# A lower bound on systematic yield from single dies and pairs

A logic wafer map is read through two windows. The first window is one die, and its yield is $Y_1=$ 0.80. The second is an adjacent pair, which counts as good when both dies are good, and its yield is $Y_2=$ 0.68. Both values are given data of a model map and are treated as probabilities, without sampling error.

**The result.** Let $Y_0$ be the systematic yield factor. If it is the same for both windows, and the two dies of a pair share one random defect density, then

$$Y_0\ \ge\ \frac{Y_1^2}{Y_2},$$

with equality if and only if the density is constant, which is the case of unclustered Poisson defects.

## The model and its symbols

- A window of either size escapes systematic failure with probability $Y_0$, where $0<Y_0\le 1$. The factor enters once per window, whatever the window's area.
- In a window that escapes, killer defects have a density $D$ per unit area. It is uniform inside the window and may differ from window to window.
- Each die has critical area $A$. Write $\Lambda=AD$ for the expected number of killer defects per die at density $D$. It is finite and non-negative.
- Given $\Lambda$, the defect count is Poisson. A die has no killer defect with probability $e^{-\Lambda}$, and a pair has none with probability $e^{-2\Lambda}$.

The symbol $\mathbb E$ denotes the mean over the distribution of $\Lambda$ among windows that escape systematic failure. This distribution is taken to be the same for single dies and pairs. Hence

$$Y_1=Y_0\,\mathbb E[e^{-\Lambda}],\qquad Y_2=Y_0\,\mathbb E[e^{-2\Lambda}].$$

**Predict.** Is $\mathbb E[e^{-2\Lambda}]$ equal to $\left(\mathbb E[e^{-\Lambda}]\right)^2$? Decide before reading on.

The two agree if $\Lambda$ is constant. Both derivations determine the sign of the difference when it is not.

## Derivation 1: the variance of die survival

Put $q=e^{-\Lambda}$. This is the probability that a die survives random defects at a given density. The two yields become

$$Y_1=Y_0\,\mathbb E[q],\qquad Y_2=Y_0\,\mathbb E[q^2].$$

**Predict.** Which power of $Y_0$ remains in $Y_1^2/Y_2$?

The numerator carries $Y_0^2$ and the denominator carries $Y_0$, so one power remains:

$$\frac{Y_1^2}{Y_2}=Y_0\,\frac{(\mathbb E[q])^2}{\mathbb E[q^2]}.$$

Now subtract this from $Y_0$:

$$Y_0-\frac{Y_1^2}{Y_2}=Y_0\,\frac{\mathbb E[q^2]-(\mathbb E[q])^2}{\mathbb E[q^2]}.$$

**Predict.** What is the numerator on the right?

Expand the mean squared deviation of $q$, with $\mu=\mathbb E[q]$:

$$\mathbb E[(q-\mu)^2]=\mathbb E[q^2]-2\mu\,\mathbb E[q]+\mu^2=\mathbb E[q^2]-\mu^2.$$

The numerator is therefore the variance of $q$, and

$$Y_0-\frac{Y_1^2}{Y_2}=Y_0\,\frac{\operatorname{Var}(q)}{\mathbb E[q^2]}\ \ge\ 0.$$

This proves the bound. Equality requires $\operatorname{Var}(q)=0$, so $q$ is constant with probability one. Since $\Lambda=-\ln q$, the density is then constant as well. Conversely, a constant density makes the variance zero.

The same algebra gives the size of the gap. With $c=\sqrt{\operatorname{Var}(q)}/\mathbb E[q]$, the ratio $\mathbb E[q^2]/(\mathbb E[q])^2$ equals $1+c^2$, so

$$Y_0=\frac{Y_1^2}{Y_2}\,(1+c^2).$$

## Derivation 2: the defect density among survivors

This route starts again from the model. Let the window size $s$, counted in dies, vary continuously, and define

$$M(s)=\mathbb E[e^{-s\Lambda}],\qquad Y_1=Y_0M(1),\qquad Y_2=Y_0M(2).$$

**Step 1: find the rate at which yield is lost.** For $s>0$, let

$$m(s)=-\frac{d}{ds}\ln M(s)=\frac{\mathbb E[\Lambda e^{-s\Lambda}]}{\mathbb E[e^{-s\Lambda}]}.$$

Differentiation inside the mean is allowed: for $s\ge s_0>0$ the quantity $\Lambda e^{-s\Lambda}$ never exceeds $1/(e\,s_0)$, so dominated convergence applies.

The factor $e^{-s\Lambda}$ weights each density by its probability of surviving at size $s$. Thus $m(s)$ is the mean of $\Lambda$ among surviving windows. Write this weighted mean as

$$\mathbb E_s[X]=\frac{\mathbb E[X e^{-s\Lambda}]}{M(s)},\qquad m(s)=\mathbb E_s[\Lambda].$$

**Predict.** As the window grows, does the mean density among survivors rise or fall?

**Step 2: compare two sizes.** Take $h>0$ and define

$$w(\Lambda)=\frac{e^{-h\Lambda}}{\mathbb E_s[e^{-h\Lambda}]}.$$

Then $\mathbb E_s[w]=1$. Also $\mathbb E_s[\Lambda w]=m(s+h)$, because $w$ supplies the extra factor $e^{-h\Lambda}$ and its normalisation.

The function $w$ decreases strictly with $\Lambda$. It passes through 1 at

$$\Lambda^*=-\frac1h\ln\mathbb E_s[e^{-h\Lambda}].$$

Below $\Lambda^*$ the weight is greater than 1, and above it the weight is less than 1. In both cases

$$(\Lambda-\Lambda^*)(w-1)\le 0.$$

**Predict.** What remains after taking the mean $\mathbb E_s$ of this product?

The term in $\Lambda^*$ vanishes because $\mathbb E_s[w-1]=0$. What remains is

$$m(s+h)-m(s)=\mathbb E_s\big[(\Lambda-\Lambda^*)(w-1)\big]\le 0.$$

The mean density among survivors cannot rise. If $\Lambda$ is not constant, the product is negative with positive probability, and $m$ falls strictly.

**Step 3: add up the losses.** Since $\Lambda$ is finite, $M(s)\to M(0)=1$ as $s\to0$. Integrating the definition of $m$ gives

$$-\ln M(1)=\int_0^1 m(s)\,ds,$$

$$-\ln M(2)+\ln M(1)=\int_1^2 m(s)\,ds=\int_0^1 m(s+1)\,ds.$$

The first line is the logarithmic loss from the first die. The second is the added loss from its neighbour.

**Predict.** Which loss can be the larger?

By Step 2 with $h=1$, the second cannot exceed the first. Subtract the second line from the first:

$$\ln\frac{M(2)}{M(1)^2}=\int_0^1\big[m(s)-m(s+1)\big]\,ds\ \ge\ 0.$$

Finally, $M(2)/M(1)^2=Y_0Y_2/Y_1^2$. The logarithm is non-negative, so $Y_0Y_2/Y_1^2\ge1$, which is the bound. For constant $\Lambda$ the integrand is zero and equality holds. For any other distribution the integrand is positive at every $s>0$ and the inequality is strict.

## Reading the map

Insert the two yields:

$$Y_0\ge\frac{Y_1^2}{Y_2}=$$ 0.941.

The systematic loss $1-Y_0$ is therefore at most 0.0588. The random yield of one die, $Y_1/Y_0$, is at most $Y_2/Y_1=$ 0.850.

**Predict.** Do the two yields also fix $Y_0$ itself?

Three density distributions answer the question.

**Constant density.** Equality holds, so $Y_0=Y_1^2/Y_2$. Dividing $Y_1=Y_0e^{-\Lambda}$ by $Y_2=Y_0e^{-2\Lambda}$ gives $\Lambda=\ln(Y_1/Y_2)$.

**Gamma density.** Let $\Lambda$ have a gamma distribution with shape $k$ and scale $u$. Its mean is $ku$, and $M(s)=(1+su)^{-k}$. With $r=(Y_1/Y_2)^{1/k}$, the ratio of the two yields requires

$$r=\frac{1+2u}{1+u},\qquad u=\frac{r-1}{2-r},\qquad Y_0=Y_1(1+u)^k=\frac{Y_1}{(2-r)^k}.$$

The table uses an assumed shape $k=$ 2.

**Two kinds of window.** Let half of the windows have $\Lambda=0$ and the other half have $e^{-\Lambda}=2Y_1-1=$ 0.600. Take $Y_0=1$. The single-die yield is $(1+q)/2$ and the pair yield is $(1+q^2)/2$, with $q=$ 0.600. These equal 0.800 and 0.680, the two yields of the map.

| Distribution of $\Lambda$ | $Y_0$ | Mean of $\Lambda$ |
|---|---:|---:|
| Constant | 0.941 | 0.163 |
| Gamma, assumed shape | 0.955 | 0.185 |
| Two kinds of window | 1 | 0.255 |

All three rows reproduce the same $Y_1$ and $Y_2$. The two yields therefore do not fix $Y_0$. They confine it to the interval from $Y_1^2/Y_2$ to 1, and both ends are attained for this map.

**Predict.** Where does the gamma result go as $k\to\infty$ with $Y_1$ and $Y_2$ held fixed?

Let $\kappa=\ln(Y_1/Y_2)$, so that $r=e^{\kappa/k}$. Then $k\ln(2-e^{\kappa/k})\to-\kappa$, and

$$Y_0\to Y_1e^{\kappa}=\frac{Y_1^2}{Y_2}.$$

The variance of $\Lambda$ is $ku^2$. It tends to zero because $ku\to\kappa$ while $u\to0$. The gamma model thus reaches the bound as its clustering disappears.

Shape $k$ runs along the logarithmic horizontal axis of the plot, which shows the gamma result for $Y_0$ with $Y_1=$ 0.80 and $Y_2=$ 0.68 held fixed. The curve falls as $k$ grows and approaches the bound $Y_1^2/Y_2$ from above.

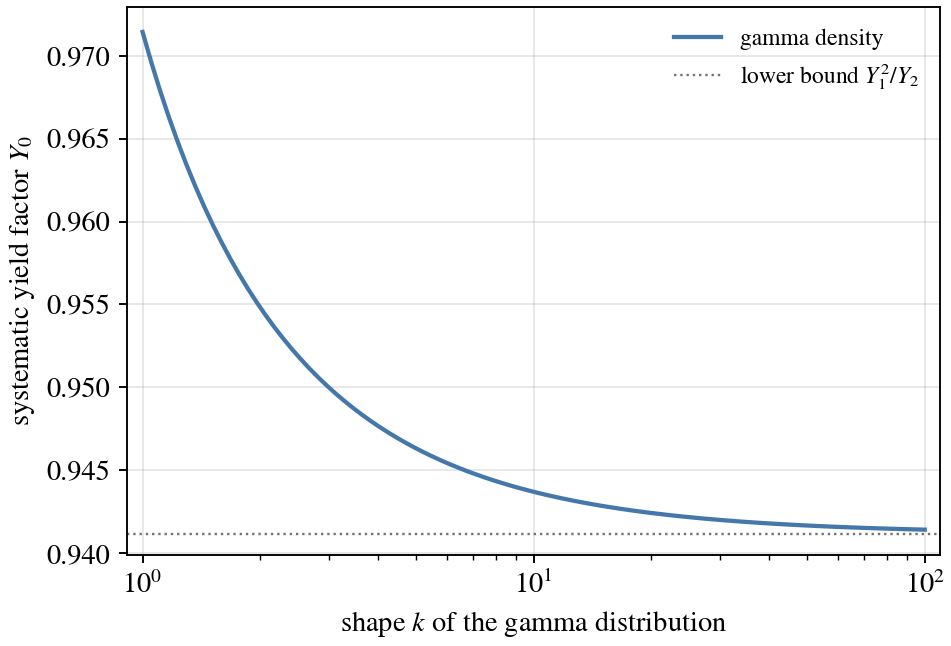

## What each route assumes

**Both routes** need the following premises:

- The systematic factor is the same for a die and a pair.
- The distribution of density among windows that escape systematic failure is the same for both sizes.
- The dies of a pair have equal critical area and share one density.

The first premise carries the result. Suppose instead that systematic failure struck each die independently, so that a pair carried the factor $Y_0^2$. Then

$$\frac{Y_1^2}{Y_2}=\frac{Y_0^2M(1)^2}{Y_0^2M(2)}=\frac{M(1)^2}{M(2)},$$

and $Y_0$ would cancel. The ratio would carry no information about it.

**Derivation 1** uses survival probabilities at two sizes, $q$ and $q^2$. It needs the dies of a pair to survive independently with the same probability $q$ once their shared condition is fixed. The exponential form of $q$ enters when equality is translated into a constant density.

**Derivation 2** uses the Poisson form $e^{-s\Lambda}$ for every size $0<s\le2$, and a finite $\Lambda$ so that $M(s)\to1$ as $s\to0$. The intermediate sizes are mathematical and need no measured yields. The mean of $\Lambda$ over all windows may be infinite, because the argument uses $m(s)$ at $s>0$ and the integral of $m$ down to zero converges to $-\ln M(1)$.

Neither route assumes a particular shape for the density distribution.